# Appendix: False alarms in furnace comparisons when load correlation is ignored

## The question

Two pre-oxidation cleans, A and B, are compared by the oxide thickness grown in a vertical furnace. Each load holds 100 wafers, all of which receive the same clean and all of which are measured. The cleans are assigned to loads at random, with $k$ loads per clean. An analyst treats the wafers as independent and applies a two-sided $z$ test at nominal level $\alpha$ = 0.05.

Suppose that the cleans have the same effect. How does the probability of declaring a difference respond when one of the following is changed and the rest is kept?

1. 5 wafers per load are measured instead of 100.
2. The number of loads is doubled.
3. The load-to-load standard deviation is halved.
4. The wafer-to-wafer standard deviation within a load is halved.
5. The nominal level is lowered to 0.01.
6. Each load is split, half of its wafers receiving clean A and half clean B.

## Model and result

Let $y_{ijl}$ be the thickness on wafer $l$ of load $j$ under clean $i$, after subtraction of a known slot profile common to all loads. The model under the null hypothesis is

$$y_{ijl}=\mu+b_{ij}+e_{ijl},$$

where the load effects $b_{ij}$ are independent and identically distributed with mean zero and variance $\sigma_b^2$. The wafer effects $e_{ijl}$ are likewise independent and identically distributed, with mean zero and variance $\sigma_w^2$, and are independent of the load effects. Both variances are finite and positive. With $m$ measured wafers per load, define

$$\sigma^2=\sigma_b^2+\sigma_w^2,\qquad \rho=\frac{\sigma_b^2}{\sigma^2},\qquad D=1+(m-1)\rho .$$

Here $\rho$ is the intraclass correlation, the correlation between two wafers of the same load.

**True variance.** The mean over the $k$ loads of one clean has variance $\sigma_b^2/k+\sigma_w^2/(km)$. The difference $\Delta=\bar y_B-\bar y_A$ therefore has variance

$$\operatorname{Var}\Delta=\frac{2}{km}\left(m\sigma_b^2+\sigma_w^2\right)=\frac{2\sigma^2}{km}\,D .$$

**Variance assumed by the analyst.** The wafer-level test uses $2s^2/(km)$, where $s^2$ is the sum of squared deviations from the two clean means, divided by $2(km-1)$. For each clean the expected sum of squares is $km\sigma^2-km\operatorname{Var}\bar y_i=\sigma^2(km-D)$, so that

$$\operatorname{E}s^2=\sigma^2\,\frac{km-D}{km-1}.$$

At fixed $m$ this tends to $\sigma^2$ as $k\to\infty$. The law of large numbers, applied to the load averages of $(y_{ijl}-\mu)^2$ and to the clean means, gives $s^2\to\sigma^2$ in probability as well.

**Size.** By the central limit theorem for the load means and Slutsky's theorem, the test statistic

$$Z=\frac{\Delta}{\sqrt{2s^2/(km)}}$$

tends in distribution to a normal variable with mean zero and variance $D$. Let $\Phi$ be the standard normal distribution function and $z_{\alpha/2}$ its upper quantile, $\Phi(-z_{\alpha/2})=\alpha/2$. The test rejects when $|Z|>z_{\alpha/2}$, and its size in the limit of many loads is

$$S=2\,\Phi\!\left(-\frac{z_{\alpha/2}}{\sqrt{D}}\right).$$

For $\rho=0$ this is $\alpha$; for $\rho>0$ and $m>1$ it exceeds $\alpha$.

**Starting point.** The model system has an assumed load-to-load standard deviation $\sigma_b$ = 0.3 nm and an assumed wafer-to-wafer standard deviation $\sigma_w$ = 0.6 nm. These give $\rho$ = 0.200 and $D$ = 20.8. With $z_{\alpha/2}$ = 1.96, the size is $S$ = 0.667, which is 13.3 times the nominal level.

## A tool for predicting the size of a change

Write $u=z_{\alpha/2}/\sqrt D$ and let $A=1-S=2\Phi(u)-1$ be the probability of no alarm. With $\varphi$ the standard normal density,

$$\frac{dA}{du}=2\varphi(u)>0,\qquad \frac{d^2A}{du^2}=-2u\,\varphi(u)<0\quad(u>0),\qquad A(0)=0 .$$

Thus $A$ increases with $u$ and is concave. If $u$ is multiplied by $c>1$, then $A$ rises, but by a factor smaller than $c$. If $u$ is divided by $c$, then $A$ falls, but to more than $A/c$. These two statements turn a change of standard deviation or level into bounds on the new size before the normal integral is evaluated. At the starting point $A$ = 0.333.

## Predictions by reasoning

**1. Fewer wafers measured.** A smaller sample might seem to make false alarms more frequent. The formula predicts the opposite. Fewer wafers per load reduce $D$, because the analyst counts fewer correlated readings as independent evidence. The new value is $D=1+(m-1)\rho$ with $m$ = 5, and it lies between 1 and 2. The size must therefore fall to a value between $\alpha$ and $2\Phi(-z_{\alpha/2}/\sqrt2)$ = 0.166.

**2. Twice as many loads.** Both the true variance $2\sigma^2D/(km)$ and the limiting naive variance $2\sigma^2/(km)$ are halved. Their ratio $D$ does not contain $k$. The predicted change in the limiting size is zero: more loads sharpen the comparison without repairing the test.

**3. Smaller load-to-load variation.** Halving $\sigma_b$ divides $\rho/(1-\rho)=\sigma_b^2/\sigma_w^2$ by 4. With $q=\sigma_b^2/\sigma_w^2$, the correlation changes from $q/(1+q)$ to $q/(4+q)$, hence by a factor $(4+q)/(1+q)<4$. Since $D-1$ is proportional to $\rho$, $D$ also falls by a factor below 4, and $u$ less than doubles. The no-alarm probability then less than doubles. The size falls, but stays above $1-2A$ = 0.335.

**4. Smaller wafer-to-wafer variation.** Halving $\sigma_w$ makes the data quieter, yet it raises $\rho$, from $q/(1+q)$ to $4q/(1+4q)$. The factor $4(1+q)/(1+4q)$ is larger than 1 and smaller than 4. Hence $D$ rises by a factor below 4, and $u$ falls to more than half its value. The size rises, but stays below $1-A/2$ = 0.834. The true standard error of $\Delta$ does fall; the naive one falls by a larger factor, because $\sigma_w^2$ enters it at full weight and enters the true variance with weight $1/m$ relative to $\sigma_b^2$.

**5. Stricter nominal level.** Lowering $\alpha$ from 0.05 to 0.01 raises $z_{\alpha/2}$ from 1.96 to 2.58, a factor $c$ = 1.31. The no-alarm probability rises by less than this factor. The size falls, but stays above $1-cA$ = 0.563. The nominal level has meanwhile been divided by 5, so the inflation $S/\alpha$ must rise to more than 56.3.

**6. Split loads.** Keep the total of $2k$ loads, take $m$ even, choose the wafers for each clean at random, and let the wafers of a load share the same load effect whichever clean they received. The load effect then cancels from the difference within each load. Each clean has $km$ wafers in all, and

$$\operatorname{Var}\Delta=\frac{2\sigma_w^2}{km}=\frac{2\sigma^2}{km}(1-\rho).$$

The within-load differences are independent between loads, and $s^2$ still tends to $\sigma^2$. The earlier limit argument therefore applies with $1-\rho$ in place of $D$. This factor is below 1, so the error changes sign: the size falls below $\alpha$, and the wafer-level test becomes conservative.

## Predictions by calculation

The table evaluates the variance factor and the size for each change. The factor is $D$ in every row but the last, where it is $1-\rho$.

| Change | $\rho$ | Variance factor | Size $S$ | $S/\alpha$ |
|---|---:|---:|---:|---:|
| Starting point | 0.200 | 20.8 | 0.667 | 13.3 |
| 1. 5 wafers measured per load | 0.200 | 1.80 | 0.144 | 2.88 |
| 2. Loads doubled | 0.200 | 20.8 | 0.667 | 13.3 |
| 3. $\sigma_b$ halved | 0.0588 | 6.82 | 0.453 | 9.06 |
| 4. $\sigma_w$ halved | 0.500 | 50.5 | 0.783 | 15.7 |
| 5. $\alpha$ lowered to 0.01 | 0.200 | 20.8 | 0.572 | 57.2 |
| 6. Loads split between cleans | 0.200 | 0.800 | 0.0284 | 0.569 |

Every sign agrees with the reasoning, and the sizes in rows 1, 3, 4 and 5 lie within the predicted bounds.

The first two changes become clearer when the standard errors are written out. Take $k$ = 40 loads per clean and replace $s$ by its limit $\sigma$.

| Case | Naive standard error (nm) | True standard error (nm) | Ratio $\sqrt D$ |
|---|---:|---:|---:|
| Starting point | 0.0150 | 0.0684 | 4.56 |
| 5 wafers measured per load | 0.0671 | 0.0900 | 1.34 |
| Loads doubled | 0.0106 | 0.0484 | 4.56 |

Measuring fewer wafers multiplies the true standard error by 1.32 and the naive one by 4.47. The comparison loses precision, while the analyst's statement of that precision moves closer to the truth. Doubling the loads divides both standard errors by $\sqrt2$ and leaves the ratio as it was.

## How small must the correlation be?

The result can also be inverted. Let the size be allowed to reach $2\alpha$, with $2\alpha<1$. Since $2\Phi(-z_\alpha)=2\alpha$, the condition is $z_{\alpha/2}/\sqrt D=z_\alpha$, which gives

$$\rho_{\max}=\frac{(z_{\alpha/2}/z_\alpha)^2-1}{m-1}.$$

For $m$ = 100 and $\alpha$ = 0.05 this is $\rho_{\max}$ = 0.00424. At the assumed $\sigma_w$ it corresponds to a load-to-load standard deviation

$$\sigma_b=\sigma_w\sqrt{\frac{\rho_{\max}}{1-\rho_{\max}}},$$

or 0.0392 nm. A correlation below one percent is thus enough to double the false-alarm probability when all wafers of a full load are counted as independent.

The size $S$ in the limit of many loads is plotted against the intraclass correlation $\rho$ for 100 and 5 measured wafers per load, with the nominal level held at $\alpha$ = 0.05. With 100 wafers the curve crosses $2\alpha$ at $\rho_{\max}$ and then climbs steeply, whereas with 5 wafers it reaches $2\alpha$ only at $\rho$ = 0.105.

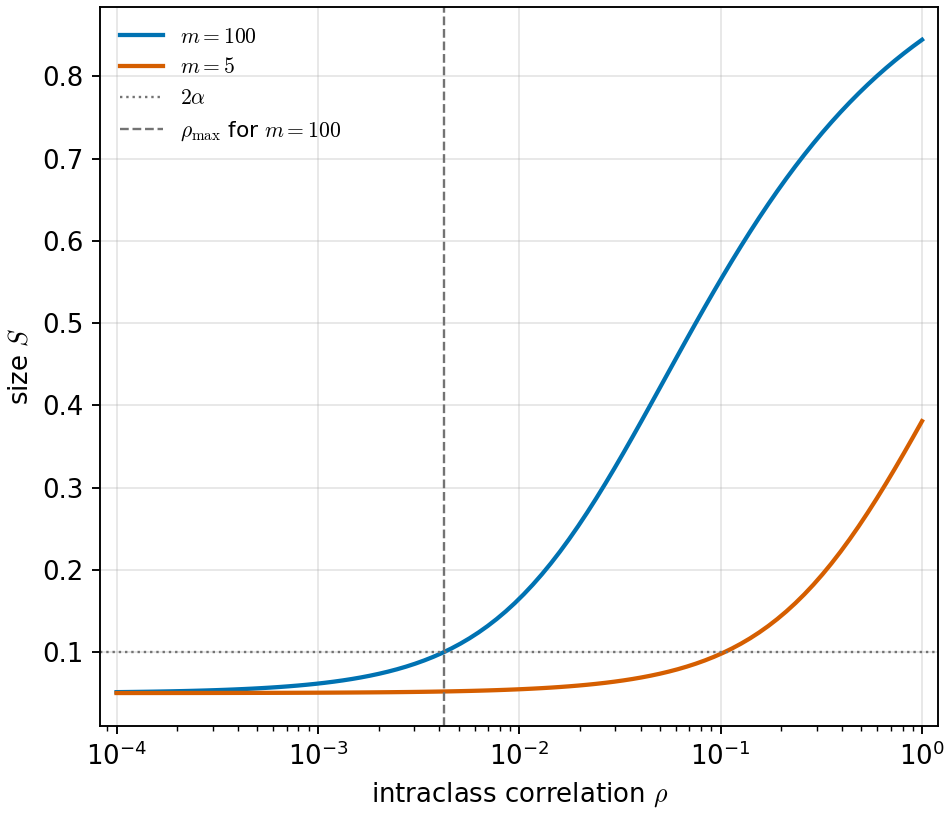

For whole-load treatments with known $\rho$, the nominal level is restored in the same limit by rejecting when $|Z|>z_{\alpha/2}\sqrt D$. The limiting variable $Z/\sqrt D$ is standard normal, so this rule has size $\alpha$. At the starting point the critical value rises from 1.96 to 8.94.